# Axial distance for a rotatable central composite design

**Result.** Let a central composite design in $k\ge 2$ factors have $F$ distinct factorial points, each run $r_f$ times, and $2k$ axial points at $\pm\alpha$, each run $r_a$ times. If the factorial part is full or of resolution V, the design is rotatable if and only if

$$\alpha=\left(\frac{F r_f}{r_a}\right)^{1/4}.$$

**Conventions.** Factors are coded so that factorial levels are $\pm1$. The full second-order model is fitted by least squares, errors are uncorrelated with common variance $\sigma^2$, and the information matrix is invertible. Rotatable means that $V=\mathrm{Var}(\hat y)/\sigma^2$ depends on position only through the distance $\rho$ from the centre. With $n_c$ centre runs, $N=Fr_f+2kr_a+n_c$. Sums over all runs give

$$A=\sum x_i^2=Fr_f+2r_a\alpha^2,\quad B=\sum x_i^2x_j^2=Fr_f,\quad D=\sum x_i^4=Fr_f+2r_a\alpha^4 \quad (i\ne j).$$

**Setting.** A copper CMP study varies down pressure, platen speed and slurry flow, with $F=8$, $r_f=1$, $r_a=2$ and $n_c=6$, so $N=26$. Pressure is centred at 14 kPa, and one coded unit is 3 kPa.

## Wrong attempt

> **This attempt is wrong.**
>
> 1. Centre runs change the prediction variance, so the rotatability condition must contain $n_c$.
> 2. Require the columns $x_i^2$ and $x_j^2$ to be uncorrelated: $B=A^2/N$.
> 3. Then $Fr_f+2r_a\alpha^2=\sqrt{Fr_fN}$, and
>
> $$\alpha_w=\sqrt{\frac{\sqrt{Fr_fN}-Fr_f}{2r_a}}=1.267.$$

## Symptom

Take two points at the same distance $\rho=\alpha_w$ in this design. On a factor axis $V=0.317$; on the diagonal $x_1=x_2=x_3$ it is 0.257. Equal distances give unequal variances, so the design is not rotatable.

## Faulty line

Line 1 fails. Centre runs do change $V$, but that does not make $V$ depend on direction. Line 2 then imposes orthogonality of the mean-corrected quadratic columns, which is a different property.

## Mended derivation

The factorial part makes every sum of products up to fourth order vanish if any factor has an odd power. Linear and interaction coefficients therefore have variances $\sigma^2/A$ and $\sigma^2/B$, uncorrelated with the rest.

The intercept and the quadratic terms share the block

$$\begin{pmatrix}N&A\mathbf 1^T\\A\mathbf 1&(D-B)I+BJ\end{pmatrix},$$

where $\mathbf 1$ is a column of ones and $J=\mathbf 1\mathbf 1^T$. Its inverse has the form

$$\begin{pmatrix}p&q\mathbf 1^T\\q\mathbf 1&I/(D-B)+sJ\end{pmatrix}.$$

The number of centre runs enters through $N$, hence through $p$, $q$ and $s$. Thus

$$V=p+\left(2q+\frac1A\right)\rho^2+s\rho^4+\frac{\sum_i x_i^4}{D-B}+\frac{\sum_{i<j}x_i^2x_j^2}{B}.$$

Substituting $\sum_{i<j}x_i^2x_j^2=(\rho^4-\sum_i x_i^4)/2$ gives

$$V=g(\rho)+\left(\frac1{D-B}-\frac1{2B}\right)\sum_i x_i^4,$$

where $g$ collects the terms that depend on $\rho$ alone. At fixed $\rho>0$, $\sum_i x_i^4$ varies with direction. Rotatability therefore holds if and only if $D-B=2B$, that is $2r_a\alpha^4=2Fr_f$, which is the stated result. The condition contains no $n_c$.

Here $\alpha=(8/2)^{1/4}=1.414$. At the same distance $\rho=\alpha_w$, the axis and the diagonal now share $V=0.248$. With one centre run instead of six, the shared value becomes 0.300: the variance changes, but rotatability stays.

The axis and diagonal curves cross at the same axial distance, $\alpha=1.414$, with six centre runs and with one. Plotted is $V$ against $\alpha$ at the fixed distance $\rho=1.267$, with $k=3$, $F=8$, $r_f=1$ and $r_a=2$ held fixed. Below the crossing the variance is larger on the axis, above it on the diagonal.

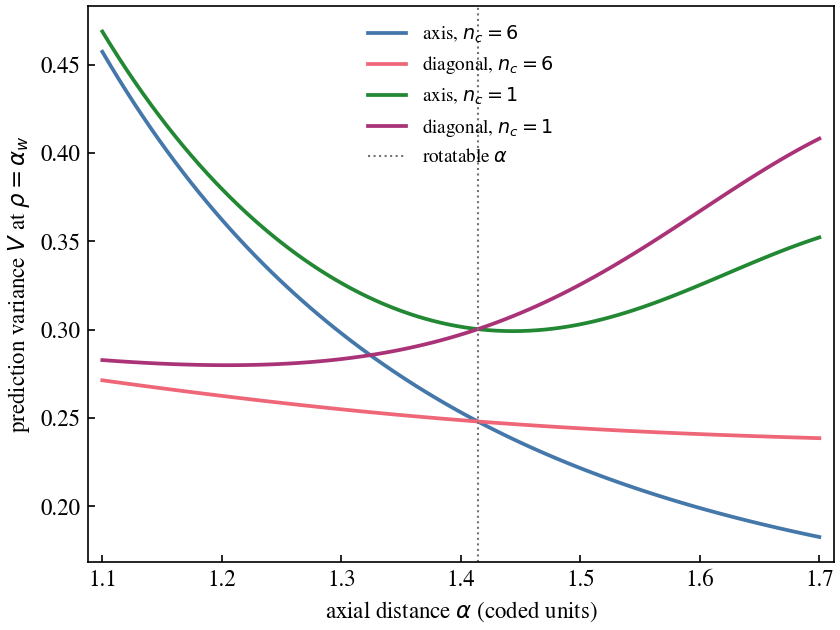

## Size of the error

| Quantity | Wrong | Mended |
|---|---|---|
| Axial distance | 1.267 | 1.414 |
| Upper axial pressure (kPa) | 17.80 | 18.24 |
| Excess of axis over diagonal variance at $\rho=\alpha_w$ (%) | 23.0 | 0 |

The slip makes the axial distance 10.4 % too short and puts the upper axial pressure 0.441 kPa too low.